# When to drop the $C_8$ and $C_{10}$ terms

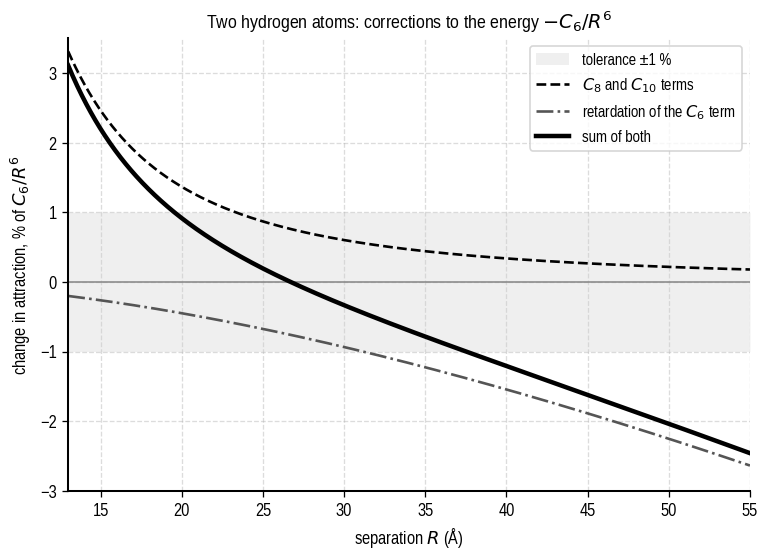

You need the attraction between two distant hydrogen atoms to within 1 %, and your program has no retardation, the weakening that comes from the finite speed of light. Should it use $-C_6/R^6$ alone, or add the next terms, $-C_8/R^8$ and $-C_{10}/R^{10}$?

The curves come from perturbation theory with fixed nuclei. Take the energy with both corrections as the reference. The error of $C_6$ alone is then the distance of the solid line from zero. With $C_8$ and $C_{10}$ included, only retardation is missing, so the error is the distance of the dash-dotted line from zero.

## Readings, good to about 0.1

| $R$ (Å) | Error of $C_6$ alone (%) | Error with $C_8$, $C_{10}$ (%) |
|---|---|---|
| 15 | 2.2 | 0.3 |
| 20 | 0.9 | 0.5 |
| 25 | 0.2 | 0.7 |
| 30 | 0.3 | 0.9 |
| 40 | 1.2 | 1.5 |

## What to choose

The better formula changes between the second and third rows. The lead of the longer formula goes from $0.9-0.5=0.4$ to $0.2-0.7=-0.5$, so a straight line between the rows puts the change at $20+5\times0.4/0.9\approx22$ Å. Beyond it, adding two correct terms makes the energy worse. Leaving them out weakens the attraction and leaving out retardation strengthens it, so in $C_6$ alone the two errors oppose each other. Where the solid line crosses zero, they cancel completely; at shorter distances the attraction comes out too weak, at longer ones too strong.

So use all three terms from 13 Å to 22 Å, and $C_6$ alone from there on. This stays within tolerance until the solid line leaves the bottom of the grey band; read that distance off the figure as your outer limit.

At the switch the energy jumps by the height of the dashed line, about 1 %. That is harmless for single energies. If you need forces, blend the two formulas smoothly or put retardation in.